A charge-trap memory cell stores electrons in a layer close to silicon nitride. In a model of its retention, the filled traps are at first spread evenly over a range of depths $E$. Each empties only by thermal emission, at the rate $\nu e^{-E/kT}$, with one attempt frequency $\nu$ for all traps and no recapture. The curves below are calculated from this model, not measured; they show what remains after three storage times and supply the readings for the problem.

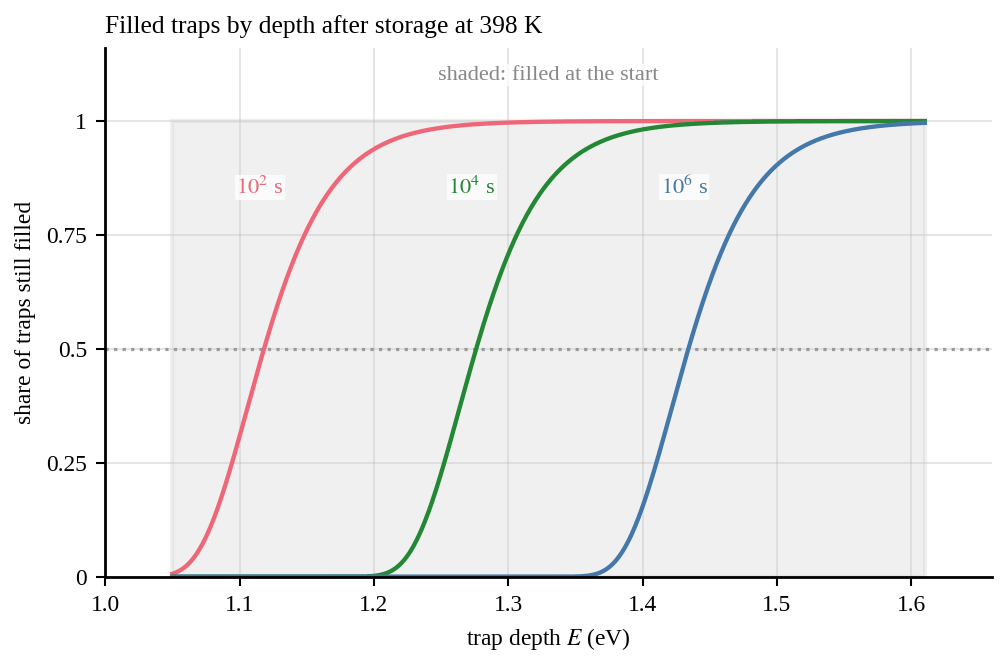

**Problem.** Find (a) the share of the stored charge lost per decade of time at 398 K, (b) the time at which half the charge is gone, and (c) the time needed for that same loss at 358 K.

**(a) Loss per decade.** The share of traps still filled at depth $E$ after time $t$ is

$$f=\exp\left(-\nu t\,e^{-E/kT}\right)=\exp\left(-e^{-(E-kT\ln \nu t)/kT}\right).$$

Time enters only through the shift $kT\ln\nu t$, so the three curves are one curve moved sideways. Along the dotted line, the salmon and blue crossings lie about 0.32 eV apart. That is four decades of time, or 0.08 eV per decade. The formula gives

$$kT\ln 10 = 0.0343\times 2.303 = 0.079\ \text{eV}.$$

The charge left is the area under a curve within the shaded block. While the emptying edge is well inside the block, each decade removes a strip 0.079 eV wide. Divide by the width of the block, read from its two edges, and the loss is 14% of the initial charge per decade. The loss is logarithmic in time even though every single trap depth decays exponentially.

**(b) Half the charge gone.** Treat the edge as a sharp step at the half-filled point. The long upper tail of the curve puts the step of equal area about $0.2\,kT$ deeper, or 0.007 eV, which is within the reading error.

Half the charge is gone when the step reaches the middle of the block, at 1.33 eV. The green curve crosses the dotted line near 1.28 eV, so the edge has 0.05 eV still to go:

$$\frac{0.05}{0.079}\approx 0.6\ \text{decade},\qquad t\approx 10^{4.6}\ \text{s}\approx 4\times10^4\ \text{s}.$$

This is about 11 hours.

**(c) The same loss at 358 K.** At the half-filled point $\nu t\,e^{-E/kT}=\ln 2$, whatever the temperature. To bring the edge to the same depth $E$ at a lower temperature $T'$ therefore takes longer by the factor

$$\frac{t'}{t}=\exp\left[\frac{E}{k}\left(\frac1{T'}-\frac1T\right)\right].$$

The attempt frequency has cancelled. For 358 K and 398 K, the factor multiplying $E$ is 3.26 eV$^{-1}$. With $E=1.33$ eV,

$$\frac{t'}{t}=e^{4.33}\approx 76,\qquad t'\approx 3\times10^6\ \text{s},$$

or about five weeks.

**Your turn.** A cell has been baked at 398 K for $10^6$ s. How long must an identical cell be stored at 358 K to lose as much charge? Read the edge depth from the blue curve and put it into the last formula.

**Check.** You should find a little over three years. Carrying over the factor 76 from part (c) would give only 2.4 years. Repeat the reading on the salmon curve and the factor drops to about 40.

The acceleration factor thus grows with the length of the bake, because the traps that are emptying at the end of a long bake are deeper than those emptying early on. An Arrhenius plot of the time to reach a chosen loss has the edge depth at that loss as its activation energy. Choose a stricter or looser failure criterion, and the same cell yields a different activation energy.

Run time: the calculation behind this took 0.1 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
